# Ring source or rotating wafer: choosing the offset

I use one geometry throughout. The source plane and the wafer plane are parallel and a distance $h$ apart. The symmetry axis is normal to both and passes through the wafer centre. A small source sits at distance $s$ from this axis, and its emission axis is parallel to the symmetry axis. I want the thickness at distance $r$ from the wafer centre.

My premises are point-like emission, straight flight without collisions, and a sticking probability and film density that are the same everywhere on the wafer. The relative thickness then equals the relative number of atoms received per area.

## Problem 1. One fixed source

**Problem.** A source emits $\Phi$ atoms per time, with an intensity per solid angle proportional to $\cos^n\theta$, where $\theta$ is measured from its emission axis and $n>-1$. Find the flux per wafer area at a point a distance $R$ from the source.

**Solution.** I first normalise the intensity over the forward hemisphere. Since

$$\int_0^{\pi/2}\cos^n\theta\;2\pi\sin\theta\,d\theta=\frac{2\pi}{n+1},$$

the intensity is

$$I(\theta)=\frac{(n+1)\Phi}{2\pi}\cos^n\theta .$$

A wafer element $dA$ subtends the solid angle $dA\cos\theta/R^2$. The angle of incidence equals the emission angle because the two planes are parallel. With $\cos\theta=h/R$ the flux is

$$J=\frac{(n+1)\Phi}{2\pi}\,\frac{h^{n+1}}{R^{n+3}} .$$

The exponent of $R$ collects $n$ from the emission law, 1 from oblique incidence and 2 from the inverse-square law. I define

$$p=\frac{n+3}{2},$$

so that $J\propto (R^2)^{-p}$ at fixed $h$.

As a check, I integrate $J$ over the infinite wafer plane. With $\rho$ the lateral distance from the source and $q=\rho/h$,

$$\int_0^\infty J\,2\pi\rho\,d\rho=\Phi\,(n+1)\int_0^\infty\frac{q\,dq}{(1+q^2)^{p}}=\Phi\,\frac{n+1}{2(p-1)}=\Phi .$$

Every emitted atom is accounted for.

## Problem 2. Why a ring and a rotating wafer share one profile

**Problem.** Show that a uniform ring of radius $s$ and a single source at offset $s$ under a rotating wafer give the same thickness profile. Write it as an angular average.

**Solution.** Let $\varphi$ be the azimuth between the wafer point and a source element, seen from the axis. The law of cosines in the plane, together with the height $h$, gives

$$R^2=h^2+s^2+r^2-2rs\cos\varphi .$$

For the ring, each element $d\varphi$ emits $\Phi\,d\varphi/2\pi$, with its emission axis parallel to the symmetry axis. Adding the fluxes averages $J$ over $\varphi$.

For the rotating wafer, I take a constant emission rate, a constant angular speed and a whole number of turns. The azimuth $\varphi$ then spends equal times in equal intervals, so the time average is the same average over $\varphi$.

Both cases therefore have the mean flux

$$\bar J(r)=\frac{(n+1)\Phi h^{n+1}}{2\pi}\;\frac{1}{2\pi}\int_0^{2\pi}\frac{d\varphi}{(h^2+s^2+r^2-2rs\cos\varphi)^p}.$$

I divide by the value at the centre and introduce

$$D=h^2+s^2,\qquad u=\frac{r^2}{D},\qquad \sigma=\frac{s^2}{D}<1 .$$

The relative thickness becomes

$$f(r)=\frac{\bar J(r)}{\bar J(0)}=\left\langle\left(1+u-2\sqrt{u\sigma}\cos\varphi\right)^{-p}\right\rangle ,$$

where the brackets denote the average over $\varphi$.

## Problem 3. Expansion about the wafer centre

**Problem.** Expand $f$ through $r^4$ for arbitrary $s$ and $p$.

**Solution.** I take out the factor $1+u$ and set

$$\varepsilon=\frac{2\sqrt{u\sigma}}{1+u},\qquad f=(1+u)^{-p}\left\langle(1-\varepsilon\cos\varphi)^{-p}\right\rangle .$$

Because $2\sqrt u\le 1+u$, I have $\varepsilon\le\sqrt\sigma<1$, and the binomial series in $\varepsilon\cos\varphi$ converges. Odd powers of the cosine average to zero. The two even averages I need are $\langle\cos^2\varphi\rangle=1/2$ and $\langle\cos^4\varphi\rangle=3/8$. Hence

$$\left\langle(1-\varepsilon\cos\varphi)^{-p}\right\rangle=1+\frac{p(p+1)}{4}\varepsilon^2+\frac{p(p+1)(p+2)(p+3)}{64}\varepsilon^4+O(\varepsilon^6).$$

Now $\varepsilon^2=4u\sigma/(1+u)^2$, so the omitted terms start at $u^3$, that is, at $r^6$. The three contributions through $u^2$ are:

- from the leading 1: $1-pu+\frac{1}{2}p(p+1)u^2$;
- from $\varepsilon^2$: $p(p+1)\sigma\left[u-(p+2)u^2\right]$;
- from $\varepsilon^4$: $\frac14p(p+1)(p+2)(p+3)\sigma^2u^2$.

Their sum is $f=1+c_1u+c_2u^2+O(u^3)$ with

$$c_1=-p+p(p+1)\sigma,$$

$$c_2=\frac{p(p+1)}{2}-p(p+1)(p+2)\sigma+\frac{p(p+1)(p+2)(p+3)}{4}\sigma^2 .$$

The first term of $c_1$ is the loss from growing distance. The second is the net amount by which the gain on the near part of the turn exceeds the loss on the far part.

## Problem 4. The offset without a quadratic term

**Problem.** Find the offset at which the $r^2$ term vanishes, and obtain it a second time from the deposit of one fixed source.

**Solution.** Setting $c_1=0$ gives $\sigma=1/(p+1)$. With $\sigma=s^2/(h^2+s^2)$ this means $(p+1)s^2=h^2+s^2$, or $ps^2=h^2$:

$$\boxed{\frac{s_0}{h}=\frac{1}{\sqrt p}=\sqrt{\frac{2}{n+3}}}$$

To see the sign on either side, I write the quadratic term in units of $r^2/h^2$, with $a=s^2/h^2$:

$$c_1u=b\,\frac{r^2}{h^2},\qquad b=\frac{p(pa-1)}{(1+a)^2}.$$

A smaller offset makes $b$ negative and the film domed at the centre. A larger offset makes $b$ positive and the film dished.

For the second route, I consider the fixed-source deposit $G(\rho)=(h^2+\rho^2)^{-p}$ at lateral distance $\rho$ from the source. The average of a smooth function over a small circle of radius $r$ exceeds its value at the centre of the circle by $\frac14r^2\nabla^2G$ to order $r^2$. In the plane,

$$\nabla^2G=\frac1\rho\frac{d}{d\rho}\left(\rho\frac{dG}{d\rho}\right)=\frac{4p\,(p\rho^2-h^2)}{(h^2+\rho^2)^{p+2}} .$$

This vanishes at $\rho=h/\sqrt p$, the same offset. The wafer centre thus belongs where the radial and the tangential curvature of the fixed-source deposit cancel. Rotation averages the remaining saddle to zero at order $r^2$.

## Problem 5. What remains at fourth order

**Problem.** Evaluate the leading deviation from uniformity at $s=s_0$.

**Solution.** I insert $\sigma=1/(p+1)$ into $c_2$:

$$c_2=\frac{p(p+1)}2-p(p+2)+\frac{p(p+2)(p+3)}{4(p+1)} .$$

Over the common denominator,

$$c_2=\frac{p}{4(p+1)}\left[2(p+1)^2-4(p+1)(p+2)+(p+2)(p+3)\right].$$

The bracket is

$$(2p^2+4p+2)-(4p^2+12p+8)+(p^2+5p+6)=-p^2-3p,$$

so that

$$c_2=-\frac{p^2(p+3)}{4(p+1)} .$$

At this offset $D=h^2(1+1/p)$, hence $u=\dfrac{p}{p+1}\dfrac{r^2}{h^2}$. The relative deviation from the centre is

$$\boxed{f(r)-1=-K\left(\frac rh\right)^4+O\!\left(\frac{r^6}{h^6}\right),\qquad K=\frac{p^4(p+3)}{4(p+1)^3}}$$

Since $K>0$, the film thins towards the edge at this order. The offset also costs rate at the wafer centre. Compared with a source on the axis with the same $\Phi$ and $h$, the central flux is multiplied by

$$\left(1+\frac{s_0^2}{h^2}\right)^{-p}=\left(\frac{p}{p+1}\right)^p .$$

For three emission exponents I get:

| $n$ | $s_0/h$ | $K$ | central flux factor |
|---|---|---|---|
| 1 | 0.707 | 0.741 | 0.444 |
| 2 | 0.632 | 1.25 | 0.431 |
| 3 | 0.577 | 1.90 | 0.422 |

Across these rows, a more forward-directed source needs a smaller offset and leaves a larger fourth-order coefficient.

## Problem 6. Closed form for $n=1$

**Problem.** For $n=1$, find the full profile without a series, and show that at $s=s_0$ the thickness falls monotonically with $r$.

**Solution.** Here $p=2$. I start from the standard average, valid for $A>|B|$,

$$\left\langle\frac1{A-B\cos\varphi}\right\rangle=\frac1{\sqrt{A^2-B^2}} .$$

Taking $-d/dA$ of both sides gives

$$\left\langle\frac1{(A-B\cos\varphi)^2}\right\rangle=\frac{A}{(A^2-B^2)^{3/2}} .$$

With lengths in units of $h$ and $x=r^2/h^2$, I have $A=1+a+x$ and $B^2=4ax$. Normalised to the centre, the profile is

$$f(x,a)=\frac{(1+a)^2(1+a+x)}{\left[(1+a+x)^2-4ax\right]^{3/2}} .$$

The offset from Problem 4 is $a=1/2$, for which

$$f=\frac{\frac94\left(\frac32+x\right)}{\left(\frac94+x+x^2\right)^{3/2}} .$$

The logarithmic derivative is

$$\frac{f'}{f}=\frac1{\frac32+x}-\frac{\frac32(1+2x)}{\frac94+x+x^2}=-\frac{x(5+2x)}{\left(\frac32+x\right)\left(\frac94+x+x^2\right)} .$$

It is negative for every $x>0$, so the centre is the thickest point and the wafer edge the thinnest. The edge-to-centre difference is therefore the full spread over the wafer.

For small $x$ the derivative is $f'\approx-\frac{40}{27}x$, which integrates to $f\approx1-\frac{20}{27}x^2$. The general formula at $p=2$ gives $K=16\cdot5/(4\cdot27)=20/27$, in agreement.

## Problem 7. A small shift of the source

**Problem.** The source sits at $s=s_0(1+\delta)$ with $|\delta|\ll1$. Find how the profile changes, and choose $\delta$ so that the edge of a wafer of radius $r_w$ is as thick as its centre.

**Solution.** I differentiate $b$ from Problem 4 at $a=1/p$. The factor $pa-1$ vanishes there, so its derivative alone contributes. With $da=2a\,\delta=2\delta/p$,

$$b\approx\frac{p^2}{(1+1/p)^2}\,\frac{2\delta}{p}=\frac{2p^3}{(p+1)^2}\,\delta .$$

With $x=r^2/h^2$ the profile near the centre is

$$f\approx1+\frac{2p^3\delta}{(p+1)^2}\,x-Kx^2 .$$

Let $X=r_w^2/h^2$. The edge matches the centre when the linear coefficient equals $KX$, which gives

$$\delta_*=\frac{p(p+3)}{8(p+1)}\,X .$$

This shift is of order $X$. The terms I dropped, of types $\delta^2x$, $\delta x^2$ and $x^3$, are thus all of order $X^3$, while those I kept are of order $X^2$. The shifted profile is

$$f\approx1+Kx(X-x).$$

It has a maximum of height $KX^2/4$ at $x=X/2$, that is, at $r=r_w/\sqrt2$. To this order, the outward shift reduces the full spread to one quarter of its value at $s_0$. An equal inward shift doubles the edge deficit to $2KX^2$.

## Problem 8. Indium cell under a rotating wafer

**Problem.** An indium effusion cell points vertically upward, below a horizontal wafer of diameter 75 mm that rotates about its vertical centre axis. The vertical distance from the cell opening to the wafer is 200 mm. I assume an emission exponent $n=$ 1, and all numbers below belong to this model. Find the cell offset, the thickness deviation at the edge, the loss of central rate and the effect of a small positioning error.

**Solution.** With $p=2$ the offset is $s_0=h/\sqrt2$:

$s_0=$ 141 mm.

The wafer edge lies at $r_w/h=$ 0.188. The fourth-order formula gives an edge that is thinner than the centre by

$KX^2=$ 0.0916 %.

The closed form of Problem 6 gives 0.0900 %. The fourth-order term overestimates the deficit by 1.7 % of its closed-form value. By the monotonic fall shown in Problem 6, this deficit is also the full thickness spread over the wafer.

For comparison, I put the same cell on the rotation axis. Then $s=0$ and $f=(1+r^2/h^2)^{-2}$, and the edge is thinner than the centre by 6.68 %. The offset reduces the edge deficit by a factor of 74. In exchange, the central rate falls to 0.444 of its on-axis value, so the same central thickness takes 2.25 times as long at the same emission rate.

For the positioning error, Problem 7 gives $\delta_*s_0=$ 2.07 mm. I insert the shifted offsets into the closed form:

| cell offset | edge relative to centre |
|---|---|
| 139.3 mm | thinner by 0.183 % |
| 141.4 mm | thinner by 0.0900 % |
| 143.5 mm | equal to within 7 × 10⁻⁴ % |

At the outer position the film at $r=r_w/\sqrt2$ is thicker than at the centre by 0.0226 %, close to the predicted quarter of $KX^2$, which is 0.0229 %.

The relative thickness deviation from the centre, $f(r)-1$, is plotted against $r$ out to the wafer edge for the three cell offsets of the table, with $h=$ 200 mm and $n=$ 1 held fixed. At $s_0$ and at the inner offset the film thins steadily towards the edge. At the outer offset it rises slightly above its central thickness and returns to it at the edge.

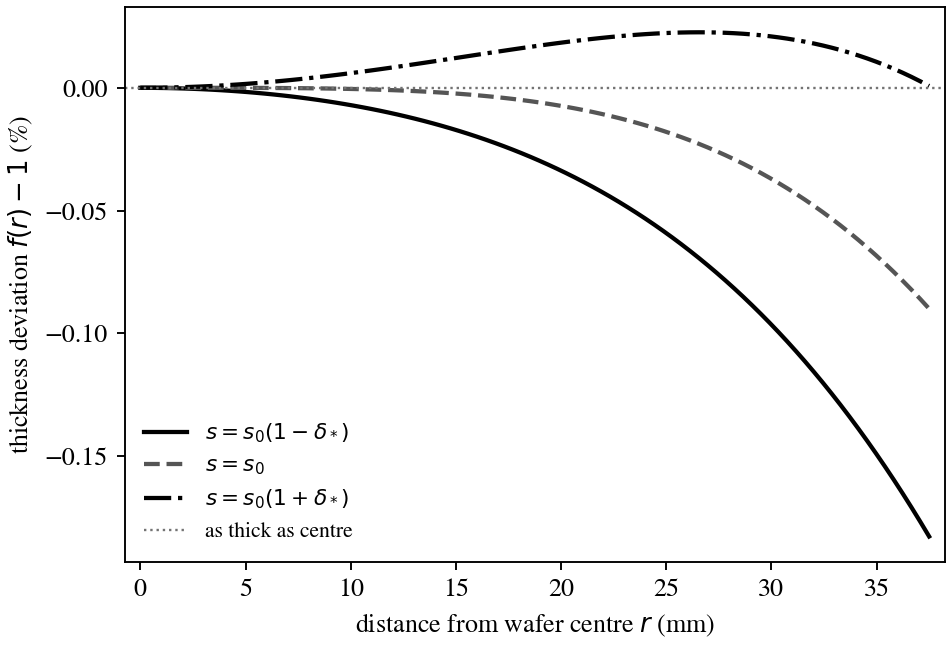

The design for this model is therefore a cell offset of 141 mm, with an edge deficit of 0.0900 %. A displacement of 2.07 mm already changes the edge thickness by about as much as the whole fourth-order deficit.